# Appendix A. Tie-line stability of a solder intermetallic

## A.1 Premises and conventions

A binary compound decomposes when its atoms regroup into one phase poorer and one phase richer in the second element. The condition that prevents this, and the temperature at which the condition ceases to hold, follow from four premises.

1. **Closed system.** Fixed amounts of two elements A and B are held at a uniform temperature $T$ and a fixed pressure.
2. **Equilibrium.** The atoms are free to redistribute among the phases. By the second law, the equilibrium state is the one of least total Gibbs energy $G$.
3. **Additivity.** Each phase is homogeneous, and $G$ is the sum of the Gibbs energies of the phases. Interfaces and elastic strain are assigned no energy.
4. **Fixed compositions.** The compound and its neighbours are line phases: each has one composition, independent of temperature. Section A.6 lifts this premise for a liquid neighbour.

Composition means the atom fraction of B, and $z$ denotes a general point on the composition axis. The Gibbs energy $g$, enthalpy $h$ and entropy $s$ of a phase are taken **per mole of atoms**. A compound $\mathrm A_a\mathrm B_b$ with Gibbs energy $G_{\mathrm{fu}}$ per mole of formula units therefore has

$$x=\frac{b}{a+b},\qquad g=\frac{G_{\mathrm{fu}}}{a+b}.\tag{A1}$$

Symbols without a subscript belong to the compound under test. Its neighbours carry the subscripts 1 and 2, with $x_1<x<x_2$. A reaction quantity, marked by $\Delta$, refers to decomposition: products minus compound. The compound is called *stable* if, taken alone, it has a strictly lower Gibbs energy than every other assemblage of phases made of the same atoms.

## A.2 Conservation of atoms

Let one mole of atoms of the compound be converted into $f_1$ moles of atoms in phase 1 and $f_2$ moles of atoms in phase 2. Conservation of the total number of atoms, and of the number of B atoms, requires

$$f_1+f_2=1,\qquad f_1x_1+f_2x_2=x.\tag{A2}$$

The A atoms are then conserved as well, their balance being the difference of these two equations. Substituting $f_1=1-f_2$ in the second gives $x_1+f_2(x_2-x_1)=x$, and hence the lever rule,

$$f_1=\frac{x_2-x}{x_2-x_1},\qquad f_2=\frac{x-x_1}{x_2-x_1}.\tag{A3}$$

Both fractions are positive because $x$ lies between $x_1$ and $x_2$. For any linear function $\lambda(z)=\alpha+\beta z$, Eq. (A2) also gives

$$f_1\lambda(x_1)+f_2\lambda(x_2)=\alpha+\beta x=\lambda(x).\tag{A4}$$

## A.3 The criterion

Take $n$ moles of atoms, initially all in the compound, and let a fraction $\xi$ of them decompose, with $0\le\xi\le1$. By additivity,

$$G(\xi)=n\left[(1-\xi)g+\xi(f_1g_1+f_2g_2)\right]=n\,(g+\xi\,\Delta g),\tag{A5}$$

where

$$\Delta g=f_1g_1+f_2g_2-g\tag{A6}$$

is the Gibbs energy of decomposition, called the *margin* below. Since $G$ is linear in $\xi$, the sign of the margin locates its minimum.

- If $\Delta g>0$, the minimum is at $\xi=0$, and any decomposition into phases 1 and 2 raises $G$.
- If $\Delta g<0$, the minimum is at $\xi=1$, and the mixture of neighbours has a lower Gibbs energy than the compound.
- If $\Delta g=0$, every $\xi$ gives the same $G$, and the three phases can coexist.

A stable compound must lie below every competing assemblage, this mixture included. Inserting Eq. (A3) in $\Delta g>0$ shows that the compound is stable only if

$$\boxed{\,g<\frac{(x_2-x)\,g_1+(x-x_1)\,g_2}{x_2-x_1}\,}\tag{A7}$$

Let $\ell(z)$ be the straight line through the points $(x_1,g_1)$ and $(x_2,g_2)$, the *tie line*. By Eq. (A4), the right side of Eq. (A7) is $\ell(x)$. The criterion thus requires the point $(x,g)$ to lie below the tie line, and $\Delta g=\ell(x)-g$ is its vertical distance from that line.

**Choice of reference.** Changing the zeros of Gibbs energy of the two elements subtracts the linear function $(1-z)g_{\mathrm A}^{\mathrm{ref}}+z\,g_{\mathrm B}^{\mathrm{ref}}$ from the Gibbs energy of every phase. By Eq. (A4), these terms cancel in Eq. (A6) at each temperature. Gibbs energies of formation may therefore be used throughout, provided that all phases are referred to the same states of A and B.

**Formula units.** Let the formula units of the compound and its neighbours contain $N$, $N_1$ and $N_2$ atoms. One mole of formula units of the compound yields $\nu_i=Nf_i/N_i$ moles of formula units of phase $i$. The Gibbs energy of this balanced reaction is

$$\Delta G_{\mathrm r}=\nu_1N_1g_1+\nu_2N_2g_2-Ng=N\,\Delta g.\tag{A8}$$

It has the sign of the margin. The weights $f_i$ belong with energies per mole of atoms, and the coefficients $\nu_i$ with energies per mole of formula units.

## A.4 Sufficiency and chemical potentials

Equation (A7) tests one pair of neighbours. To obtain a sufficient condition, let the competitors be a finite set of line phases with compositions $z_j$ and Gibbs energies $g_j$, at least one on each side of $x$. Suppose that any competitor with $z_j=x$ has $g_j>g$.

For a pair on opposite sides of the compound, compare the slopes of the two chords that meet at $(x,g)$. Over a common denominator, the numerator of their difference is $(x-x_1)g_2+(x_2-x)g_1-(x_2-x_1)g$, so that

$$\frac{g_2-g}{x_2-x}-\frac{g-g_1}{x-x_1}=\frac{(x_2-x_1)\,\Delta g}{(x-x_1)(x_2-x)}.\tag{A9}$$

The factor multiplying $\Delta g$ is positive. A pair therefore satisfies Eq. (A7) if and only if its right chord has a greater slope than its left chord. Define

$$m_-=\max_{z_j<x}\frac{g-g_j}{x-z_j},\qquad m_+=\min_{z_j>x}\frac{g_j-g}{z_j-x}.\tag{A10}$$

If every pair satisfies Eq. (A7), then $m_-<m_+$. Choose a slope $m$ strictly between these bounds and draw the line $\lambda(z)=g+m(z-x)$. For a competitor on the right, $m<m_+$ gives $g_j>\lambda(z_j)$. For a competitor on the left, $m>m_-$ gives the same inequality. All competitors lie above the line, while the compound lies on it.

Now take any assemblage of overall composition $x$, with a fraction $\phi_j$ of its atoms in competitor $j$ and the remainder in the compound. The average of the linear function $\lambda$ over all its atoms is $\lambda(x)=g$. Subtracting this average from the Gibbs energy per mole of atoms leaves

$$\frac Gn-g=\sum_j\phi_j\left[g_j-\lambda(z_j)\right].\tag{A11}$$

The sum is positive as soon as any competitor is present. Hence Eq. (A7), imposed on **every** pair that brackets $x$, is sufficient as well as necessary, and mixtures of three or more phases need no separate test.

The lines used here have a thermodynamic meaning. By Euler's relation, a phase of composition $z$ in equilibrium at chemical potentials $\mu_{\mathrm A}$ and $\mu_{\mathrm B}$ has the Gibbs energy $(1-z)\mu_{\mathrm A}+z\mu_{\mathrm B}$. Coexisting phases thus lie on one line, whose intercepts at $z=0$ and $z=1$ are the two potentials. Solving this pair of linear equations for phases 1 and 2 gives

$$\mu_{\mathrm A}=\frac{x_2g_1-x_1g_2}{x_2-x_1},\qquad \mu_{\mathrm B}=\frac{(1-x_1)g_2-(1-x_2)g_1}{x_2-x_1}.\tag{A12}$$

For the compound alone, each slope between $m_-$ and $m_+$ is admissible and gives $\mu_{\mathrm B}=\lambda(1)=g+(1-x)m$. The compound is therefore stable over a window of $\mu_{\mathrm B}$ of width $w=(1-x)(m_+-m_-)$. If phases 1 and 2 set the two bounds and phase 2 is pure B, so that $x_2=1$, Eq. (A9) reduces this width to

$$w=\frac{1-x_1}{x-x_1}\,\Delta g=\frac{\Delta g}{f_2}.\tag{A13}$$

The window closes when the margin vanishes.

## A.5 The decomposition temperature

Each phase obeys $g=h-Ts$. Inserting this in Eq. (A6) gives

$$\Delta g=\Delta h-T\Delta s,\tag{A14}$$

with $\Delta h=f_1h_1+f_2h_2-h$ and $\Delta s=f_1s_1+f_2s_2-s$. Equality in Eq. (A7) means $\Delta g=0$. At a temperature $T_{\mathrm d}$ where this occurs with $\Delta s\ne0$,

$$\boxed{\,T_{\mathrm d}=\frac{\Delta h(T_{\mathrm d})}{\Delta s(T_{\mathrm d})}\,}\tag{A15}$$

Both reaction quantities are evaluated at $T_{\mathrm d}$, and a positive temperature requires them to have the same sign. The factor $N$ of Eq. (A8) cancels in the ratio, so values per mole of formula units give the same result.

The direction of the transition follows from $s=-\partial g/\partial T$ at fixed pressure. The weights are independent of temperature by premise 4, so $d\Delta g/dT=-\Delta s$. For $\Delta s>0$ the margin falls through zero on heating, and the compound decomposes with absorption of the heat $T_{\mathrm d}\Delta s$ per mole of atoms. For $\Delta s<0$ it decomposes on cooling.

The temperature dependence of the two reaction quantities is set by the difference of the isobaric heat capacities, $\Delta c=f_1c_1+f_2c_2-c$, through $d\Delta h/dT=\Delta c$ and $d\Delta s/dT=\Delta c/T$.

**Equal heat capacities.** If $\Delta c=0$, then $\Delta h$ and $\Delta s$ are constants. The margin is linear in $T$, Eq. (A15) is explicit, and there are four cases.

| $\Delta h$ | $\Delta s$ | Range in which Eq. (A7) holds |
|---|---|---|
| positive | positive | $T<T_{\mathrm d}$ |
| negative | negative | $T>T_{\mathrm d}$ |
| positive | zero or negative | every $T>0$ |
| negative | zero or positive | no $T>0$ |

For $\Delta h=0$, the margin has the sign of $-\Delta s$ at every positive temperature.

**Constant difference of heat capacities.** Let $\Delta h_0$ and $\Delta s_0$ be the values at a reference temperature $T_0$. Integration gives $\Delta h=\Delta h_0+\Delta c\,(T-T_0)$ and $\Delta s=\Delta s_0+\Delta c\ln(T/T_0)$, so that

$$\Delta g=\Delta h_0-T\Delta s_0-\Delta c\left[T\ln\frac{T}{T_0}-T+T_0\right].\tag{A16}$$

The bracket and its first derivative vanish at $T_0$, and its second derivative is $1/T>0$. It is therefore positive at all other temperatures, and a positive $\Delta c$ lowers the margin on both sides of $T_0$.

To find the root, put $u=\ln(T/T_0)+\Delta s_0/\Delta c-1$ and $\Theta=\Delta h_0/\Delta c-T_0$. The condition $\Delta g=0$ becomes $Tu=\Theta$. Eliminating $T=T_0\exp(u+1-\Delta s_0/\Delta c)$ gives $ue^u=(\Theta/T_0)\exp(\Delta s_0/\Delta c-1)$. For $\Theta>0$ this has a single real solution, given by the principal branch $W$ of the Lambert function, and

$$T_{\mathrm d}=\frac{\Theta}{W\!\left[(\Theta/T_0)\,e^{\Delta s_0/\Delta c-1}\right]}.\tag{A17}$$

## A.6 A neighbour that melts

Let phase 2 be the solder metal B, so that $x_2=1$. In this section $f_1$ and $f_2$ keep their values for $x_2=1$, and the enthalpies and entropies of all phases, taken relative to the solid elements, are independent of temperature.

**Pure liquid.** Let B melt at $T_{\mathrm m}$ with a positive enthalpy of fusion $h_{\mathrm m}$. The solid (S) and the liquid (L) have equal Gibbs energies at $T_{\mathrm m}$, so the entropy of fusion is $h_{\mathrm m}/T_{\mathrm m}$ and $g_2^{\mathrm L}=g_2^{\mathrm S}+h_{\mathrm m}(1-T/T_{\mathrm m})$. Phase 2 enters the margin with weight $f_2$, whence

$$\Delta h^{\mathrm L}=\Delta h^{\mathrm S}+f_2h_{\mathrm m},\qquad \Delta s^{\mathrm L}=\Delta s^{\mathrm S}+f_2\frac{h_{\mathrm m}}{T_{\mathrm m}}.\tag{A18}$$

The compound must pass the test against both forms of B, so the smaller margin governs. This is $\Delta g^{\mathrm S}$ below $T_{\mathrm m}$ and $\Delta g^{\mathrm L}$ above it. A ratio $\Delta h/\Delta s$ marks a limit of stability against phase 1 and pure B when it falls within the temperature range of its own branch.

**Liquid that dissolves A.** Let the liquid now have a variable atom fraction $y$ of B and an ideal entropy of mixing:

$$g_{\mathrm L}(y)=(1-y)g_{\mathrm A}^\circ+y\,g_{\mathrm B}^\circ+RT\left[(1-y)\ln(1-y)+y\ln y\right].\tag{A19}$$

Here $R$ is the gas constant, $g_{\mathrm B}^\circ=g_2^{\mathrm L}$, and $g_{\mathrm A}^\circ=h_{\mathrm A}^\circ-Ts_{\mathrm A}^\circ$ describes A dissolved in the liquid. The second derivative with respect to $y$ is $RT/[y(1-y)]>0$, so the curve lies on or above each of its tangents. The tangent at $y$ has the intercepts

$$\mu_{\mathrm A}=g_{\mathrm L}-yg_{\mathrm L}'=g_{\mathrm A}^\circ+RT\ln(1-y),\qquad \mu_{\mathrm B}=g_{\mathrm L}+(1-y)g_{\mathrm L}'=g_{\mathrm B}^\circ+RT\ln y.\tag{A20}$$

It passes through the point of phase 1 when

$$(1-x_1)\mu_{\mathrm A}+x_1\mu_{\mathrm B}=g_1.\tag{A21}$$

The left side equals $g_{\mathrm L}(x_1)$ at $y=x_1$ and tends to $-\infty$ as $y\to1$. Its derivative, $RT(x_1-y)/[y(1-y)]$, is negative in between. Provided that phase 1 lies below the liquid of its own composition, $g_1<g_{\mathrm L}(x_1)$, there is thus a single root $y^*$ between $x_1$ and 1. Suppose also that $y^*>x$, so that phase 1 and this liquid bracket the compound.

Every other point of the liquid curve lies above this tangent. Of all tie lines from phase 1 to a liquid with $y>x$, the tangent is therefore the lowest at $x$. By Eq. (A4), its height there is $f_1g_1+f_2\mu_{\mathrm B}$, and the least margin is

$$\Delta g^*=f_1g_1+f_2\mu_{\mathrm B}-g=\Delta g^{\mathrm L}+f_2RT\ln y^*.\tag{A22}$$

The last term is negative, so a compound can pass the test against pure B and still fail against the solution. The margin $\Delta g^*$ vanishes at a temperature $T_{\mathrm p}$, where the liquid has the composition $y_{\mathrm p}$ and

$$T_{\mathrm p}=\frac{\Delta h^{\mathrm L}}{\Delta s^{\mathrm L}-f_2R\ln y_{\mathrm p}}.\tag{A23}$$

For positive $\Delta h^{\mathrm L}$ and $\Delta s^{\mathrm L}$, the ratio $\Delta h^{\mathrm L}/\Delta s^{\mathrm L}$ obtained with the pure liquid is consequently an upper bound on $T_{\mathrm p}$.

To determine $T_{\mathrm p}$ and $y_{\mathrm p}$ separately, note that the tangent now passes through both phase 1 and the compound. Its intercepts $\hat\mu_{\mathrm A}$ and $\hat\mu_{\mathrm B}$ are given by Eq. (A12) with $(x_2,g_2)$ replaced by $(x,g)$. Solving Eq. (A20) for $1-y$ and for $y$, and adding the results, leaves one equation for the temperature:

$$\exp\frac{\hat\mu_{\mathrm A}-g_{\mathrm A}^\circ}{RT_{\mathrm p}}+\exp\frac{\hat\mu_{\mathrm B}-g_{\mathrm B}^\circ}{RT_{\mathrm p}}=1.\tag{A24}$$

The second term is $y_{\mathrm p}$. Equation (A15) holds at this point too, if the lever weights are formed with $x_2=y_{\mathrm p}$ and the enthalpy and entropy of phase 2 are those of the solution, including its entropy of mixing. Call the resulting reaction quantities $\Delta h_{\mathrm p}$ and $\Delta s_{\mathrm p}$. Because the margin is stationary in $y$ at $y^*$, the shift of $y^*$ with temperature drops out of its first derivative, and $d\Delta g^*/dT=-\Delta s_{\mathrm p}$ at $T_{\mathrm p}$. For $\Delta s_{\mathrm p}>0$ the compound decomposes on heating into a solid and a liquid, which defines a peritectic reaction.

## A.7 Numerical illustration: Ni₃Sn₄ between Ni₃Sn₂ and Sn

Take A = Ni and B = Sn. The formulas give $x=4/7$ for Ni₃Sn₄, $x_1=2/5$ for Ni₃Sn₂ and $x_2=1$ for Sn. Equation (A3) yields $f_1=5/7$ and $f_2=2/7$, and the criterion reads

$$g<\tfrac57\,g_1+\tfrac27\,g_2.\tag{A25}$$

With $N=7$, $N_1=5$ and $N_2=1$, the coefficients are $\nu_1=1$ and $\nu_2=2$, corresponding to the reaction

$$\mathrm{Ni_3Sn_4}\rightarrow\mathrm{Ni_3Sn_2}+2\,\mathrm{Sn}.$$

All the thermodynamic parameters below are **assumed**, round and independent of temperature. The results belong to a model with these stoichiometries and are not measured properties of the Ni–Sn system. Solid Ni and solid Sn are the references, with zero Gibbs energy at each temperature.

| Model species | Assumed enthalpy (kJ/mol) | Assumed entropy (J/(mol K)) |
|---|---|---|
| Ni₃Sn₄, per mole of atoms | −26 | −3 |
| Ni₃Sn₂, per mole of atoms | −30 | −2 |
| Ni dissolved in the liquid, $h_{\mathrm A}^\circ$ and $s_{\mathrm A}^\circ$ | −20 | 5 |

The model tin melts at an assumed 500 K, with an assumed enthalpy of fusion of 7 kJ/mol.

**Pure tin as the neighbour.** With solid tin, the reaction enthalpy is 4.571 kJ/mol and the reaction entropy is 1.571 J/(mol K). Their ratio, 2909 K, lies above the melting point and hence outside the solid branch. The margin is positive throughout the range in which the tin is solid.

With liquid tin, Eq. (A18) raises the reaction enthalpy to 6.571 kJ/mol and the reaction entropy to 5.571 J/(mol K). Both are positive, and Eq. (A15) gives

$T_{\mathrm d}$ = **1179 K**,

which lies within the liquid branch. Per mole of Ni₃Sn₄ formula units, the same ratio is formed from 46.0 kJ/mol and 39.0 J/(mol K). The table compares the two sides of Eq. (A25), in kJ per mole of atoms.

| $T$ (K) | Tin | Compound, $g$ | Tie line, $\ell(x)$ | Margin, $\Delta g$ |
|---|---|---|---|---|
| 400 | solid | -24.80 | -20.86 | 3.94 |
| 800 | liquid | -23.60 | -21.49 | 2.11 |
| 1100 | liquid | -22.70 | -22.26 | 0.44 |
| 1200 | liquid | -22.40 | -22.51 | -0.11 |

Over the tabulated range, the chord from Ni₃Sn₂ to the compound has a greater slope than the chord from solid Ni, so Ni₃Sn₂ sets $m_-$ in Eq. (A10). With solid Ni, Ni₃Sn₂ and pure Sn as the competitors, Eq. (A25) is then sufficient as well as necessary. At 400 K, Eq. (A13) gives a window of 13.8 kJ/mol for the chemical potential of tin. At 1200 K the compound still lies 16.8 kJ/mol below the line joining solid Ni and liquid Sn, yet its margin against Ni₃Sn₂ and Sn is negative. Stability against the elements thus does not imply stability against the neighbours.

**Liquid containing nickel.** Each exponent in Eq. (A24) has the form of a constant minus $E/(RT)$, where $E$ is 19.3 kJ/mol for Ni and 23 kJ/mol for Sn. Both values are positive, so the left side rises monotonically with temperature and the root is unique. It is

$T_{\mathrm p}$ = **1076 K**,

with a tin fraction $y_{\mathrm p}$ of 0.798 in the liquid. The conditions $g_1<g_{\mathrm L}(x_1)$ and $y_{\mathrm p}>4/7$ are both met. The common tangent has the intercepts −39.7 kJ/mol for Ni and −10.1 kJ/mol for Sn. Both are negative, so the solid elements lie above it. No phase of the model lies below it, and by the argument of Eq. (A11) the three coexisting phases form an equilibrium state.

For this liquid, $\Delta h_{\mathrm p}$ is 9.586 kJ/mol and $\Delta s_{\mathrm p}$ is 8.909 J/(mol K), and their ratio reproduces $T_{\mathrm p}$. The reaction entropy is positive, so the model Ni₃Sn₄ decomposes peritectically on heating through 1076 K, which is 103 K below the upper bound set by the tie line to pure tin.

The plot below shows the margin of Ni₃Sn₄ against Ni₃Sn₂ and each of three tin-rich neighbours as a function of temperature, with the assumed parameters held fixed; the lowest curve governs. The lines for solid and pure liquid tin cross at the melting point, 500 K, where the liquid dissolves so little nickel that $\Delta g^*$ of Eq. (A22) nearly coincides with $\Delta g^{\mathrm L}$. On further heating, dissolved nickel draws $\Delta g^*$ increasingly below $\Delta g^{\mathrm L}$, so that the margin vanishes at $T_{\mathrm p}$ = 1076 K instead of $T_{\mathrm d}$ = 1179 K.

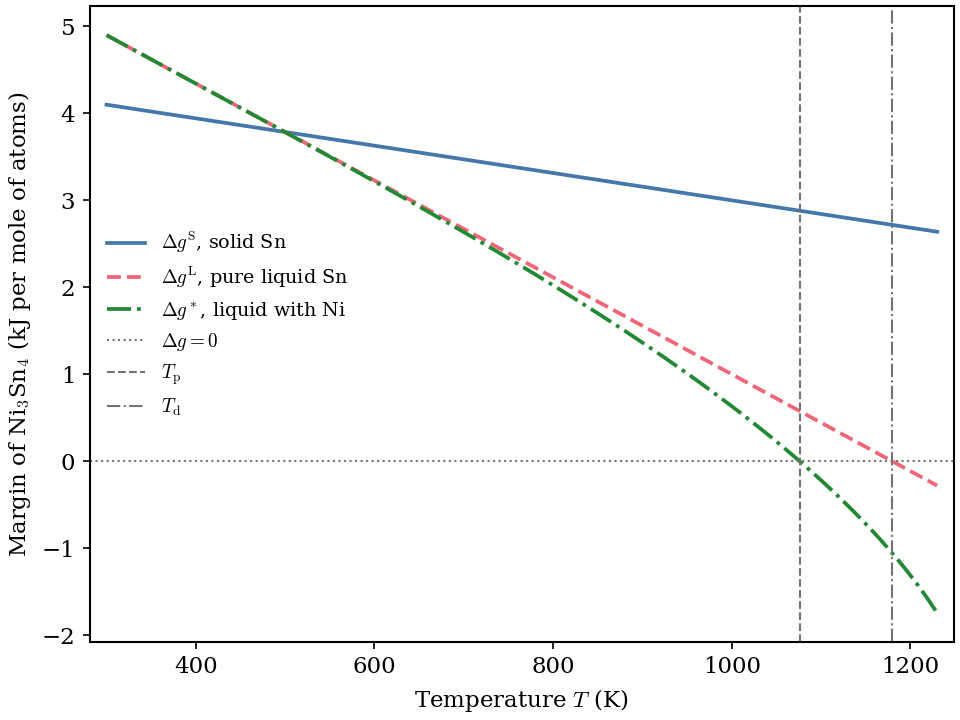

